\textbf{Student.} The claim is that a perpendicularly magnetised disk driven by spin-transfer torque has a critical diameter, above which a non-uniform mode becomes unstable along with the uniform one. If the material and the current are both uniform, where can a length come from?

\textbf{Lecturer.} From the ratio of exchange stiffness to anisotropy. We shall derive it from five premises, in SI units.

First, the free layer is a circular disk of diameter $D=2R$, thickness $d$ and volume $V=\pi R^2d$, with its axis along $\hat{\mathbf z}$. Its magnetisation is $M_s\mathbf m$, where $M_s$ is constant and the unit vector $\mathbf m$ depends on the polar coordinates $(r,\varphi)$ and the time $t$, but not on $z$.

Second, the energy density has three terms. The exchange term is $A|\nabla\mathbf m|^2$, with stiffness $A>0$ and a sum over the three components of $\mathbf m$. The anisotropy term is $-K_um_z^2$. The demagnetising field is local: at each point it equals $-M_sm_z\hat{\mathbf z}$, with energy density $\mu_0M_s^2m_z^2/2$. There is no applied field and no field from the reference layer or from the current.

Third, the edge is free: the material constants keep their values up to the rim, and the rim has no energy of its own.

Fourth, the motion obeys the Landau--Lifshitz--Gilbert equation with constant damping $\alpha>0$ and a Slonczewski damping-like torque. The current density is uniform, the spin polarisation is fixed along the $z$ axis, and the torque efficiency $\eta>0$ is constant. There is no field-like torque and no thermal noise.

Fifth, the state to be examined is $\mathbf m=\hat{\mathbf z}$, and we keep the equation of motion to first order in the tilt from it. A mode is called unstable when its amplitude grows exponentially in that linear equation.

\textbf{Student.} With a local demagnetising field, two of your three energy terms are proportional to $m_z^2$. They should merge into one constant.

\textbf{Lecturer.} They do. Define the effective anisotropy $K$, which we take to be positive and independent of $D$, the anisotropy field $H_k$ and a length $\lambda$ by
\begin{equation}
K=K_u-\frac{\mu_0M_s^2}{2}=\frac{\mu_0M_sH_k}{2},\qquad \lambda=\sqrt{\frac{A}{K}}.
\label{eq:K}
\end{equation}
Measured from the state $\mathbf m=\hat{\mathbf z}$, the energy is
\begin{equation}
E=d\int\left[A|\nabla\mathbf m|^2+K(1-m_z^2)\right]\mathrm d^2r.
\label{eq:E}
\end{equation}
Change $\mathbf m$ by a small $\delta\mathbf m$. The integrand changes by $2\left(A\nabla\mathbf m\cdot\nabla\delta\mathbf m-Km_z\delta m_z\right)$. Green's identity moves the gradient off $\delta\mathbf m$ and leaves an integral along the rim:
\begin{equation}
\delta E=-\mu_0M_sd\int\mathbf H\cdot\delta\mathbf m\,\mathrm d^2r+2\oint Ad\,\partial_r\mathbf m\cdot\delta\mathbf m\,\mathrm dl.
\label{eq:dE}
\end{equation}
The area integral defines the effective field,
\begin{equation}
\mathbf H=\frac{2}{\mu_0M_s}\left(A\nabla^2\mathbf m+Km_z\hat{\mathbf z}\right)
=H_k\left(\lambda^2\nabla^2\mathbf m+m_z\hat{\mathbf z}\right).
\label{eq:H}
\end{equation}
The coefficients of the two terms are in the ratio $A/K$, so the length that enters is $\sqrt{A/K}$.

\textbf{Student.} You have a second-order operator and a ``free'' edge. That sounds like no boundary condition at all.

\textbf{Lecturer.} The rim integral in \eqref{eq:dE} supplies one. It represents a torque per unit length of rim proportional to $\mathbf m\times\partial_r\mathbf m$, and by the third premise there is no edge energy to balance it. A strip along the rim has a magnetic moment proportional to its width, so a non-zero torque per unit length would turn it at a rate that diverges as the width goes to zero. Finite rates therefore require $\mathbf m\times\partial_r\mathbf m=0$ at the rim. Differentiating $|\mathbf m|^2=1$ gives $\mathbf m\cdot\partial_r\mathbf m=0$ as well. A vector both parallel and perpendicular to $\mathbf m$ vanishes, so
\begin{equation}
\partial_r\mathbf m=0\qquad\text{at } r=R.
\label{eq:bc}
\end{equation}

\textbf{Student.} Now the current. I want the signs fixed before we discuss stability.

\textbf{Lecturer.} Let $\gamma>0$ be the magnitude of the gyromagnetic ratio and $e>0$ the elementary charge. The fourth premise reads
\begin{equation}
\partial_t\mathbf m=-\gamma\mu_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\partial_t\mathbf m+\sigma\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}),
\label{eq:llg}
\end{equation}
with
\begin{equation}
\sigma=\frac{\gamma\hbar\eta I}{2eM_sV}.
\label{eq:sigma}
\end{equation}
This defines $\eta$: the rate $\sigma$ is the angular momentum current $\eta\hbar I/(2e)$ divided by the angular momentum $M_sV/\gamma$ of the disk. Since $\mathbf m\times(\mathbf m\times\hat{\mathbf z})=m_z\mathbf m-\hat{\mathbf z}$, whose in-plane part points along the tilt when $m_z>0$, a current $I>0$ pushes $\mathbf m$ away from $+\hat{\mathbf z}$. Uniform current density means that $\sigma$ is the same at every point.

\textbf{Student.} But at $\mathbf m=\hat{\mathbf z}$ every term on the right of \eqref{eq:llg} vanishes. The current does nothing.

\textbf{Lecturer.} That state is an equilibrium at every current, and the question is what happens to a small deviation. Write $\mathbf m=\hat{\mathbf z}+\mathbf u$ with $\mathbf u$ in the plane; this is correct to first order, because $m_z=\sqrt{1-|\mathbf u|^2}$ departs from 1 at second order. To first order the three vector products are
\begin{equation}
\begin{aligned}
\mathbf m\times\mathbf H&=H_k\left(\mathbf u\times\hat{\mathbf z}+\lambda^2\hat{\mathbf z}\times\nabla^2\mathbf u\right)
=-H_k\,\hat{\mathbf z}\times\left(\mathbf u-\lambda^2\nabla^2\mathbf u\right),\\
\mathbf m\times\partial_t\mathbf m&=\hat{\mathbf z}\times\partial_t\mathbf u,\\
\mathbf m\times(\mathbf m\times\hat{\mathbf z})&=\mathbf u.
\end{aligned}
\end{equation}
With $\omega_0=\gamma\mu_0H_k$, equation \eqref{eq:llg} becomes
\begin{equation}
\partial_t\mathbf u=\omega_0\,\hat{\mathbf z}\times\left(\mathbf u-\lambda^2\nabla^2\mathbf u\right)+\alpha\,\hat{\mathbf z}\times\partial_t\mathbf u+\sigma\mathbf u.
\label{eq:lin}
\end{equation}
Write $\mathrm j$ for the imaginary unit, keeping $i$ for the overdrive, and set $\psi=u_x+\mathrm ju_y$. The operation $\hat{\mathbf z}\times$ sends $(u_x,u_y)$ to $(-u_y,u_x)$, which is multiplication of $\psi$ by $\mathrm j$. Hence
\begin{equation}
(1-\mathrm j\alpha)\,\partial_t\psi=\mathrm j\omega_0\left(1-\lambda^2\nabla^2\right)\psi+\sigma\psi,
\qquad \partial_r\psi\big|_{r=R}=0.
\label{eq:psi}
\end{equation}

\textbf{Student.} That is still a partial differential equation. Why may I treat it one mode at a time?

\textbf{Lecturer.} Because its coefficients are constants and its one spatial operator is the Laplacian. Consider
\begin{equation}
-\nabla^2f_n=k_n^2f_n,\qquad \partial_rf_n\big|_{r=R}=0.
\label{eq:eig}
\end{equation}
On a disk, the Laplacian with this boundary condition is self-adjoint with a discrete spectrum, and by the spectral theorem its eigenfunctions form a complete orthogonal set. Let angle brackets denote the average over the disk, and normalise so that $\langle|f_n|^2\rangle=1$. Multiplying \eqref{eq:eig} by $f_n^*$ and using Green's identity gives $k_n^2=\langle|\nabla f_n|^2\rangle$. No eigenvalue is negative, and a zero eigenvalue requires a constant function. That is the uniform mode, $f_0=1$ with $k_0=0$. Every other mode has $k_n>0$ and, being orthogonal to $f_0$, zero average.

Expand $\psi=\sum_nc_n(t)f_n$, multiply \eqref{eq:psi} by $f_n^*$ and average. Orthogonality leaves one equation for each amplitude:
\begin{equation}
(1-\mathrm j\alpha)\,\dot c_n=(\sigma+\mathrm j\omega_n)\,c_n,\qquad \omega_n=\omega_0\left(1+\lambda^2k_n^2\right).
\label{eq:cn}
\end{equation}

\textbf{Student.} I object. A non-uniform mode has zero average and the current is uniform. Their overlap is zero, so the current should drop out of that mode's equation.

\textbf{Lecturer.} That argument applies to a source term independent of $\psi$. Here the torque is $\sigma\psi$: at each point it pushes along whatever tilt is already there. Its projection is $\langle f_n^*\sigma\psi\rangle=\sigma c_n$, with the same $\sigma$ for all modes. The current does not create a mode whose amplitude starts at zero, but it acts equally on all those that are present.

Divide \eqref{eq:cn} by $1-\mathrm j\alpha$, that is, multiply by $(1+\mathrm j\alpha)/(1+\alpha^2)$. The solution is $c_n(t)=c_n(0)\exp[(\Gamma_n+\mathrm j\Omega_n)t]$, with
\begin{equation}
\Gamma_n=\frac{\sigma-\alpha\omega_n}{1+\alpha^2},\qquad
\Omega_n=\frac{\omega_n+\alpha\sigma}{1+\alpha^2}.
\label{eq:rates}
\end{equation}
Mode $n$ is unstable when $\sigma>\alpha\omega_n$. We have made no expansion in $\alpha$.

\textbf{Student.} Then exchange raises the threshold. But exchange is conservative. How can it help the damping?

\textbf{Lecturer.} It speeds up the precession, and the Gilbert torque is proportional to that speed. At threshold, $\sigma=\alpha\omega_n$, equation \eqref{eq:rates} gives $\Omega_n=\omega_n$, so the local tilt moves on a circle with $\partial_t\mathbf u=\omega_n\hat{\mathbf z}\times\mathbf u$. The damping term in \eqref{eq:lin} is then $-\alpha\omega_n\mathbf u$, directed inward, while the current term is $\sigma\mathbf u$, directed outward. The outward push is the same for all modes, and the inward one increases with $k_n$.

The uniform mode has the lowest frequency and so the lowest threshold. Setting $\sigma=\alpha\omega_0$ in \eqref{eq:sigma} and using \eqref{eq:K} gives the critical current
\begin{equation}
I_{c0}=\frac{2e\alpha\mu_0M_sH_kV}{\hbar\eta}=\frac{4e\alpha KV}{\hbar\eta}.
\label{eq:Ic0}
\end{equation}
Define the overdrive $i=I/I_{c0}$. Since $\sigma$ is proportional to $I$, we have $\sigma=i\alpha\omega_0$, and the growth rates become
\begin{equation}
\Gamma_n=\Gamma_*\left(i-1-\lambda^2k_n^2\right),\qquad \Gamma_*=\frac{\alpha\omega_0}{1+\alpha^2}.
\label{eq:Gamma}
\end{equation}
The first non-uniform mode to become unstable is therefore the one with the smallest positive $k_n$.

\textbf{Student.} The disk is round, so I would pick the first circularly symmetric mode, with the centre tilting against the rim.

\textbf{Lecturer.} There is a lower one. Put $\rho=r/R$ and $x=kR$, and separate variables as $f=g(\rho)\exp(\mathrm j\ell\varphi)$, with integer $\ell$ so that $f$ is single-valued. Equation \eqref{eq:eig} becomes Bessel's equation,
\begin{equation}
g''+\frac{g'}{\rho}+\left(x^2-\frac{\ell^2}{\rho^2}\right)g=0,\qquad g'(1)=0.
\label{eq:bessel}
\end{equation}
For $x>0$ the solution regular at the centre is $J_{|\ell|}(x\rho)$, and the edge condition is
\begin{equation}
J_{|\ell|}'(x)=0.
\label{eq:roots}
\end{equation}
Your mode has $\ell=0$. Since $J_0'=-J_1$, it belongs to the first positive zero of $J_1$, which is $x_r=3.832$. But $J_1$ also vanishes at the origin, so by Rolle's theorem $J_1'$ has a zero between $0$ and $x_r$. A mode with $|\ell|=1$ lies below yours.

\textbf{Student.} That disposes of $\ell=0$. There are infinitely many other values of $\ell$, and any of them might be lower still.

\textbf{Lecturer.} One inequality covers them all. Multiply \eqref{eq:bessel} by $\rho g$ and integrate by parts; the boundary terms vanish, and $x^2=Q_\ell[g]$, where
\begin{equation}
Q_\ell[g]=\frac{\int_0^1\left(g'^2+\ell^2g^2/\rho^2\right)\rho\,\mathrm d\rho}{\int_0^1g^2\rho\,\mathrm d\rho}.
\label{eq:Q}
\end{equation}
Because $\rho\le1$, we have $Q_\ell\ge\ell^2$, so every mode with $|\ell|\ge2$ has $x^2\ge4$. By the Rayleigh--Ritz principle, the lowest eigenvalue for a given $\ell$ is the minimum of $Q_\ell$ over the functions for which the integrals are finite, so a trial function gives an upper bound. For $|\ell|=1$ try $g=\rho-\rho^3/3$. The numerator is $0.51852$ and the denominator is $0.15278$, so the lowest root $x_1$ obeys
\begin{equation}
x_1^2\le Q_1[g]=3.394<4.
\end{equation}
The lowest non-uniform modes thus have $\ell=\pm1$. Solving \eqref{eq:roots} numerically, in the form $J_0(x)=J_1(x)/x$, gives
\begin{equation}
x_1=1.8412,\qquad k_1=\frac{x_1}{R}=\frac{2x_1}{D},
\label{eq:k1}
\end{equation}
below the trial function's bound of $1.8423$, as it must be. The two modes have the same growth rate and frequency, and the subscript 1 will stand for either. Their sum is proportional to $J_1(k_1r)\cos\varphi$: the two halves of the disk tilt in opposite directions, with a nodal line along a diameter.

\textbf{Student.} And which mode comes after that pair?

\textbf{Lecturer.} The pair $\ell=\pm2$, with the first positive zero of $J_2'$, $x_2=3.054$. The modes with $|\ell|\ge3$ lie higher because $Q_\ell$ increases with $|\ell|$ for every $g$. The non-uniform modes with $\ell=0$ begin at $x_r>x_2$. The remaining modes with $|\ell|=1$ lie above $x_r$, because the positive zeros of $J_1$ and $J_1'$ interlace.

Now insert \eqref{eq:k1} into \eqref{eq:Gamma}. The rate $\Gamma_1$ is positive when the overdrive exceeds
\begin{equation}
i_1=1+\frac{4x_1^2A}{KD^2}.
\label{eq:i1}
\end{equation}
For $i\le1$ this does not happen at any diameter. For $i>1$, the inequality $i>i_1$ can be solved for $D$, and it gives the size limit:
\begin{equation}
\boxed{D>D_c=2x_1\sqrt{\frac{A}{K(i-1)}}=3.68\sqrt{\frac{A}{K(i-1)}}}
\label{eq:Dc}
\end{equation}
with $K=\mu_0M_sH_k/2$. Under the five premises, and for $i>1$, the uniform mode is the sole unstable mode when $D<D_c$; when $D>D_c$ the first non-uniform pair is unstable as well.

\textbf{Student.} Your $D_c$ diverges as $i$ approaches 1. Are you saying that an arbitrarily large disk can have a single unstable mode?

\textbf{Lecturer.} Yes, within the window $1<i<i_1$, whose width in overdrive shrinks as $1/D^2$ by \eqref{eq:i1}. In terms of the current, the second threshold is $I_1=i_1I_{c0}$. Multiplying $i_1-1$ by \eqref{eq:Ic0}, with $V=\pi D^2d/4$, gives
\begin{equation}
I_1-I_{c0}=\frac{4\pi x_1^2\,e\alpha Ad}{\hbar\eta}.
\label{eq:window}
\end{equation}
Both the diameter and the anisotropy have cancelled. The window has a fixed width in current, proportional to the exchange stiffness, while its lower edge $I_{c0}$ grows with the area.

\textbf{Student.} An initial disturbance need not be a single mode. What does $D_c$ say about an arbitrary one?

\textbf{Lecturer.} Measure the non-uniformity by the spatial variance $S=\langle|\psi-\langle\psi\rangle|^2\rangle$. The average $\langle\psi\rangle$ is $c_0$, so Parseval's identity gives
\begin{equation}
S(t)=\sum_{n\ne0}|c_n(0)|^2\exp(2\Gamma_nt)\le S(0)\exp(2\Gamma_1t)
\label{eq:S}
\end{equation}
for $t\ge0$, since no non-uniform mode has a rate above $\Gamma_1$. If $D<D_c$, the variance of every disturbance decays. If $D>D_c$, the variance of any disturbance with a component in the first pair eventually grows, because the sum has no negative terms and at least one of them increases exponentially.

\textbf{Student.} So above $D_c$ the non-uniform mode takes over from the uniform one.

\textbf{Lecturer.} That does not follow. From \eqref{eq:Gamma},
\begin{equation}
\Gamma_0-\Gamma_1=\Gamma_*\lambda^2k_1^2>0,
\end{equation}
whatever the current. If the uniform mode is present at the start, the ratio $|c_1/c_0|$ falls on both sides of $D_c$. What changes at $D_c$ is the sign of $\Gamma_1$, that is, whether $|c_1|$ itself falls or rises.

To compare the two, let the uniform amplitude grow by a factor $G>1$, starting from a disturbance small enough for the fifth premise to hold throughout. This takes the time
\begin{equation}
\tau=\frac{\ln G}{\Gamma_*(i-1)}.
\label{eq:tau}
\end{equation}
Equations \eqref{eq:k1} and \eqref{eq:Dc} give $\lambda^2k_1^2=(i-1)(D_c/D)^2$. During that time the first non-uniform amplitude is therefore multiplied by
\begin{equation}
G_1=\exp(\Gamma_1\tau)=G^{\,p},\qquad p=\frac{\Gamma_1}{\Gamma_0}=1-\left(\frac{D_c}{D}\right)^2.
\label{eq:gain}
\end{equation}
For $D<D_c$ the exponent is negative. For $D>D_c$ it lies between 0 and 1, and it tends to 1 as the disk grows.

\textbf{Student.} Then I can enlarge $D_c$ by lowering $K$, since \eqref{eq:Dc} has $K$ in the denominator.

\textbf{Lecturer.} At fixed overdrive you can, but at fixed $M_s$ and $\alpha$ you also lower $\Gamma_*$, and the uniform mode grows more slowly. Suppose instead that you prescribe the gain $G$ and the time $\tau$. Eliminate $i-1$ between \eqref{eq:Dc} and \eqref{eq:tau}, and use $\omega_0=2\gamma K/M_s$:
\begin{equation}
D_c=2x_1\sqrt{\frac{2\alpha\gamma A\,\tau}{(1+\alpha^2)M_s\ln G}}.
\label{eq:Dtau}
\end{equation}
The anisotropy cancels. At a prescribed growth rate of the uniform mode, the size limit is set by $A$, $M_s$, $\gamma$ and $\alpha$. In both forms it is proportional to $\sqrt A$.

\textbf{Student.} Then a weaker exchange could carry a disk across the limit with no change in its size or its current. Show me with numbers.

\textbf{Lecturer.} Take a model of a CoFeB free layer with a Ta or W insertion. We treat it as a single film and represent the insertion by one assumed change: the stiffness drops from an assumed $A=20$ pJ/m to an assumed $A=8$ pJ/m. The other parameters are also assumed, and are the same in both cases: $M_s=1200$ kA/m, $\mu_0H_k=0.3$ T, $\alpha=0.01$, $\eta=0.6$, and $\gamma=g_e\mu_B/\hbar$ with $g_e=2$, where $\mu_B$ is the Bohr magneton. The results are those of this model. Choose $D=30$ nm, $d=1.5$ nm, an overdrive $i=2$ and a gain $G=10$.

The quantities that do not involve $A$ are $K=180$ kJ/m$^3$, $\omega_0/(2\pi)=8.40$ GHz and $I_{c0}=19.3\ \mu$A, so the applied current is $38.7\ \mu$A. The uniform mode grows at the rate $\Gamma_0=0.528$ ns$^{-1}$ and reaches the chosen gain after $\tau=4.36$ ns. Equations \eqref{eq:K}, \eqref{eq:Gamma}, \eqref{eq:i1}, \eqref{eq:Dc} and \eqref{eq:gain} give the rest.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Without insertion & With insertion\\
\hline
$A$ (pJ/m) & 20 & 8\\
$\lambda$ (nm) & 10.5 & 6.67\\
$D_c$ (nm) & 38.8 & 24.5\\
$i_1$ & 2.67 & 1.67\\
$I_1$ ($\mu$A) & 51.7 & 32.3\\
$\Gamma_1$ (ns$^{-1}$) & $-0.356$ & $0.174$\\
$G_1$ & 0.212 & 2.14\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} So the disk is below the limit without the insertion and above it with the insertion. Could further modes be unstable in the second case?

\textbf{Lecturer.} Replace $x_1$ by $x_2$ in \eqref{eq:i1}. With the lower stiffness the next pair needs an overdrive of 2.84, more than we apply, so the unstable modes are the uniform one and the first pair. Setting $D_c=D$ in \eqref{eq:Dc} locates the crossing at $A=K(i-1)D^2/(4x_1^2)=11.9$ pJ/m, between our two values. Lowering the stiffness moves the size limit from 38.8 nm to 24.5 nm, past the 30 nm of the model disk. While the uniform tilt grows by a factor of 10, the first non-uniform amplitude shrinks to 0.212 of its initial value without the insertion, and grows by a factor of 2.14 with it.

The diameter $D$ is varied in the figure, which shows the growth rates \eqref{eq:Gamma} for $A=20$ pJ/m and $A=8$ pJ/m, with the other material parameters unchanged and the overdrive held at $i=2$, so that the current scales with the area. The uniform mode grows at $\Gamma_0=0.528$ ns$^{-1}$ whatever the size or stiffness, while $\Gamma_1$ changes sign at $D_c$ and approaches $\Gamma_0$ from below. Between 24.5 nm and 38.8 nm the first non-uniform pair is unstable only with the insertion.

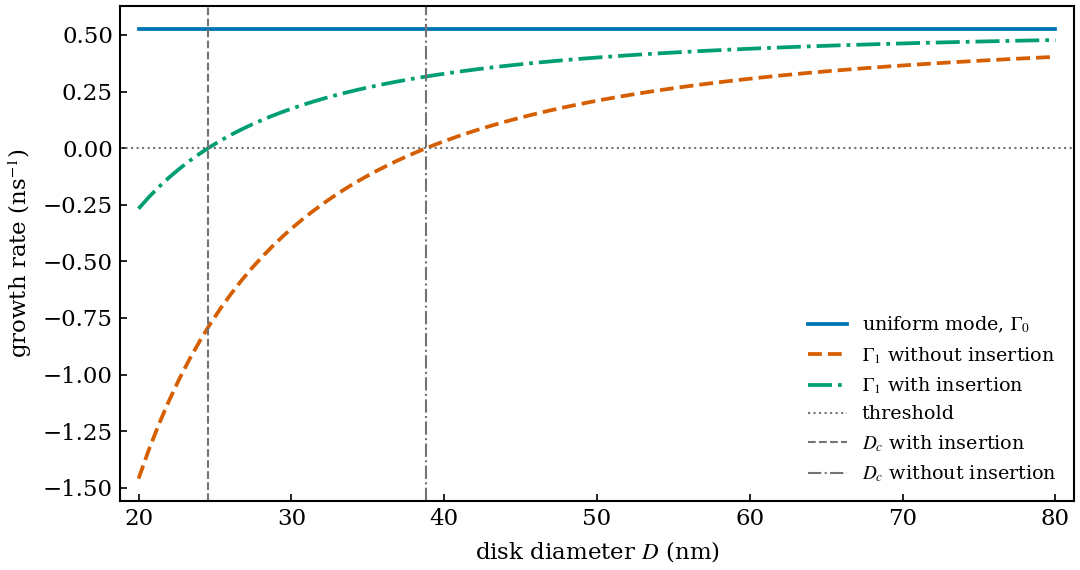

